# Effective spin-1/2 XXZ exchange of octahedral Co²⁺

## Result

The high-spin Co²⁺ ion ($S=3/2$) has a $^4T_1$ orbital triplet, described by an effective orbital momentum $l=1$ with $\mathbf L=-\tfrac32\,\mathbf l$. The ion model is

$$
H_{\rm ion}=A\,\mathbf l\cdot\mathbf S+\Delta\left(l_z^2-\tfrac23\right),\qquad A>0,\qquad \delta=\frac{\Delta}{A}.
$$

The trigonal axis is $z$, and $\Delta>0$ puts the orbital state $l_z=0$ below $l_z=\pm1$. The lowest level is a doublet, described by a spin $\mathbf s$ with $s=1/2$. Within it $S_z=q_z s_z$ and $S_{x,y}=q_\perp s_{x,y}$.

Isotropic exchange between the true spins, $-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$ with each pair counted once and $J>0$ ferromagnetic, becomes

$$
H=-\sum_{\langle ij\rangle}\left[J_\perp\left(s_i^xs_j^x+s_i^ys_j^y\right)+J_z\,s_i^zs_j^z\right],\qquad J_z=q_z^2J,\quad J_\perp=q_\perp^2J .
$$

The factors follow from one parameter $u>1$, which $\delta$ fixes uniquely:

$$
\delta=u+\frac12-\frac{3}{2(u-1)}-\frac2u,\qquad N=1+\frac{3}{2(u-1)^2}+\frac{2}{u^2},
$$

$$
q_z=\frac1N\left[1+\frac{9}{2(u-1)^2}-\frac{2}{u^2}\right],\qquad q_\perp=\frac1N\left[2+\frac{6}{u(u-1)}\right],
$$

$$
g_\parallel=\frac1N\left[2+\frac{27}{2(u-1)^2}-\frac{10}{u^2}\right],\qquad g_\perp=\frac1N\left[4+\frac{12}{u(u-1)}+\frac6u\right].
$$

The $g$ factors belong to the Zeeman term $\mu_B(\mathbf L+2\mathbf S)\cdot\mathbf B$.

| Limit | $u$ | $q_z$ | $q_\perp$ | $g_\parallel$ | $g_\perp$ | Exchange |
|---|---|---|---|---|---|---|
| $\delta\to-\infty$ | 1 | 3 | 0 | 9 | 0 | Ising |
| $\delta=0$ | 2 | 5/3 | 5/3 | 13/3 | 13/3 | isotropic, $25J/9$ |
| $\delta\to+\infty$ | $\infty$ | 1 | 2 | 2 | 4 | $J_z/J_\perp=1/4$ |

The exchange is easy-plane, $J_z<J_\perp$, exactly when $\Delta>0$.

**Premises.** Exchange and Zeeman energy act to first order within the lowest doublet. The exchange between the true spins is isotropic and independent of the orbital state. The triplet keeps $\mathbf L=-\tfrac32\mathbf l$.

## Question

A model CoCl₂ layer has its trigonal axes normal to the plane. Its assumed parameters are $A=$ 30 meV, $\Delta=$ 40 meV, $J=$ 0.2 meV and $Z=$ 6 neighbours per ion. The layer is described by uniform product states at zero temperature, with exchange and Zeeman energy alone.

One condition is changed at a time:

1. $\Delta$ is raised by 25 %.
2. $A$ is raised by 25 % at fixed $\Delta$.
3. $J$ is raised by 25 %.
4. $\Delta$ is reversed in sign.
5. $\Delta$ is set to zero.

How do the exchange ratio $r=J_z/J_\perp$ and the saturation field along the hard direction respond?

## Answer by reasoning

For $\Delta>0$ the hard direction is the layer normal. Saturation there needs the field

$$
B_{\rm s}=\frac{Z\,(J_\perp-J_z)}{2g_\parallel\mu_B}=\frac{ZJ}{\mu_B}\,\frac{q_\perp^2-q_z^2}{2g_\parallel}.
$$

The last fraction depends on $\delta=\Delta/A$ alone. To first order in $\delta$,

$$
r\simeq1-\frac{8}{15}\,\delta,\qquad B_{\rm s}\simeq\frac{ZJ}{2\mu_B}\,\frac{40/27}{13/3}\,\frac{\Delta}{A}.
$$

This linear law, used as an estimate, predicts the following.

1. **Larger $\Delta$.** The field favours $l_z=0$, so $r$ falls. $B_{\rm s}$ rises by the factor 1.25.
2. **Larger $A$.** Spin–orbit coupling favours the isotropic $j=1/2$ doublet, so $r$ rises towards 1. $B_{\rm s}$ changes by the factor 0.800. Raising $A$ acts on the doublet like lowering $\Delta$ by the same factor.
3. **Larger $J$.** Both exchange constants scale together, so $r$ stays fixed. $B_{\rm s}$ rises by the factor 1.25, here without any expansion in $\delta$.
4. **Reversed $\Delta$.** The departure of $r$ from 1 changes sign, and the normal becomes the easy axis. The hard direction now lies in the layer. Its saturation field has the same size to first order.
5. **Zero $\Delta$.** The exchange is isotropic, so $r=1$ and the saturation field vanishes.

## Answer by calculation

For each case the relation $\delta(u)$ is solved for $u>1$, and the full expressions are then evaluated.

| Case | $\delta$ | $r=J_z/J_\perp$ | Hard direction | Saturation field (T) | Field relative to start |
|---|---|---|---|---|---|
| start | 1.33 | 0.524 | normal | 5.26 | 1 |
| 1. $\Delta$ raised | 1.67 | 0.461 | normal | 6.60 | 1.26 |
| 2. $A$ raised | 1.07 | 0.587 | normal | 4.16 | 0.791 |
| 3. $J$ raised | 1.33 | 0.524 | normal | 6.57 | 1.25 |
| 4. $\Delta$ reversed | −1.33 | 2.03 | in plane | 6.20 | 1.18 |
| 5. $\Delta=0$ | 0 | 1 | none | 0 | 0 |

In cases 1 and 2 the linear law gives the field ratio to within 2 %. In case 4 the new hard-direction field exceeds the starting one, by less than a quarter. This difference comes from the terms beyond first order in $\delta$.

The saturation fields for both signs of $\Delta$ start along the linear law and then rise above it, more strongly for $\Delta<0$. The curves show the hard-direction field against $|\Delta|$, with $A=$ 30 meV, $J=$ 0.2 meV and $Z=$ 6 held fixed.

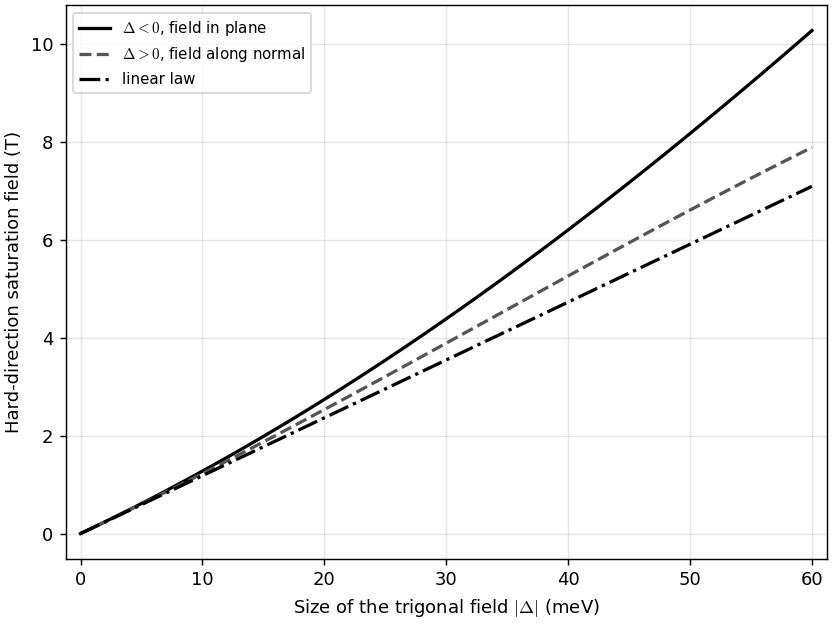

At the start the $g$ factors are $g_\parallel=$ 3.12 and $g_\perp=$ 4.87, so that $g_\parallel+2g_\perp=$ 12.9. The cubic value of this sum is 13.

The exchange scale $ZJS^2=9ZJ/4$ is less than an eighth of the gap above the lowest doublet in every row of the table.

## Proof

### The lowest doublet

$H_{\rm ion}$ conserves $m=l_z+S_z$. For $m=1/2$, take the basis $|l_z,S_z\rangle=|{-1},\tfrac32\rangle,\ |0,\tfrac12\rangle,\ |1,-\tfrac12\rangle$. Apart from the constant $-2\Delta/3$, the matrix of $H_{\rm ion}/A$ is

$$
M=\begin{pmatrix}\delta-\frac32&\sqrt{3/2}&0\\ \sqrt{3/2}&0&\sqrt2\\ 0&\sqrt2&\delta-\frac12\end{pmatrix}.
$$

Let $\varepsilon$ be its lowest eigenvalue and set $u=\delta-\varepsilon-\tfrac12$. The off-diagonal elements are nonzero, so $\varepsilon$ lies below every diagonal element, and hence $u>1$. With the middle component set to 1, the first and third rows give the eigenvector

$$
(a,b,c)=\left(-\frac{\sqrt{3/2}}{u-1},\;1,\;-\frac{\sqrt2}{u}\right),\qquad a^2+b^2+c^2=N .
$$

The middle row gives $\varepsilon=-\frac{3}{2(u-1)}-\frac2u$. Inserting $\varepsilon=\delta-\tfrac12-u$ yields the stated $\delta(u)$. Its derivative is $d\delta/du=N>0$, and it runs from $-\infty$ at $u\to1$ to $+\infty$ at $u\to\infty$. Each $\delta$ therefore has one $u>1$.

This level lies below those with other $|m|$. For $m=3/2$ the lower eigenvalue $e$ obeys $e+\frac{3}{2(\delta+1/2-e)}=0$. Define

$$
G(e)=e+\frac{3}{2(\delta-\frac32-e)}+\frac{2}{\delta-\frac12-e},
$$

which increases for $e<\delta-\tfrac32$ and vanishes at $\varepsilon$.

- If $e<\delta-\tfrac32$, the smaller denominator and the extra positive term make $G(e)>0$, so $\varepsilon<e$.
- If $e\ge\delta-\tfrac32$, then $\varepsilon<\delta-\tfrac32\le e$.

For $m=5/2$ the energy is $\delta+\tfrac32>\varepsilon$. Time reversal gives the same energies for negative $m$.

### Projection of spin and orbit

The partner state with $m=-1/2$ has the same $a,b,c$ on $|1,-\tfrac32\rangle,\ |0,-\tfrac12\rangle,\ |{-1},\tfrac12\rangle$. Conservation of $m$ and time reversal make $S_z$ proportional to $s_z$ and $S_\pm$ proportional to $s_\pm$, and likewise for $\mathbf l$. Write $l_z=p_zs_z$ and $l_{x,y}=p_\perp s_{x,y}$. Then

$$
q_z=\frac{3a^2+b^2-c^2}{N},\qquad q_\perp=\frac{2b^2+2\sqrt3\,ac}{N},
$$

$$
p_z=\frac{2(c^2-a^2)}{N},\qquad p_\perp=\frac{2\sqrt2\,bc}{N}.
$$

Inserting the components gives the stated $q_z$ and $q_\perp$. The $g$ factors follow from $g_\parallel=2q_z-\tfrac32p_z$ and $g_\perp=2q_\perp-\tfrac32p_\perp$. Replacing each true spin in the exchange by its projection gives $J_z=q_z^2J$ and $J_\perp=q_\perp^2J$.

### Sign of the anisotropy

Subtraction and factoring give

$$
q_z-q_\perp=-\frac{(u-2)\left(u^3+\frac92u-1\right)}{N\,u^2(u-1)^2}.
$$

For $u>1$ the second bracket is positive. Both $q_z$ and $q_\perp$ are positive as well. Since $u=2$ at $\delta=0$ and $u$ increases with $\delta$, the exchange is easy-plane for $\delta>0$ and easy-axis for $\delta<0$.

### First order in the trigonal field

At $u=2$ one has $N=3$. Differentiating with respect to $u$ and dividing by $d\delta/du=N$ gives

$$
\frac{dr}{d\delta}=-\frac{8}{15},\qquad \frac{dg_\parallel}{d\delta}=-\frac{28}{27},\qquad \frac{dg_\perp}{d\delta}=\frac{14}{27}.
$$

Hence $g_\parallel+2g_\perp=13$ to first order in $\delta$. Since $q_\perp^2=25/9$ at $\delta=0$, the difference $q_\perp^2-q_z^2=q_\perp^2(1-r)$ starts as $\tfrac{25}{9}\cdot\tfrac{8}{15}\,\delta=\tfrac{40}{27}\,\delta$. Division by $g_\parallel=13/3$ gives the linear law for $B_{\rm s}$.

### Saturation field

Let $\xi$ be the component of the unit vector $-2\langle\mathbf s\rangle$ along a field $B$ applied normal to the layer. A uniform product state has the energy per ion

$$
E(\xi)=-\frac Z8\left[J_\perp(1-\xi^2)+J_z\xi^2\right]-\frac12g_\parallel\mu_BB\,\xi .
$$

For $J_\perp>J_z$ this is convex in $\xi$, with its stationary point at

$$
\xi=\frac{2g_\parallel\mu_BB}{Z(J_\perp-J_z)} .
$$

Setting $\xi=1$ gives $B_{\rm s}$.

For $J_z>J_\perp$ the field is applied in the layer. At given $\xi$ the remaining component of $-2\langle\mathbf s\rangle$ then lies along $z$, which has the larger exchange constant. The same minimisation gives

$$
B_{\rm s}=\frac{Z(J_z-J_\perp)}{2g_\perp\mu_B},
$$

which is the field used in case 4.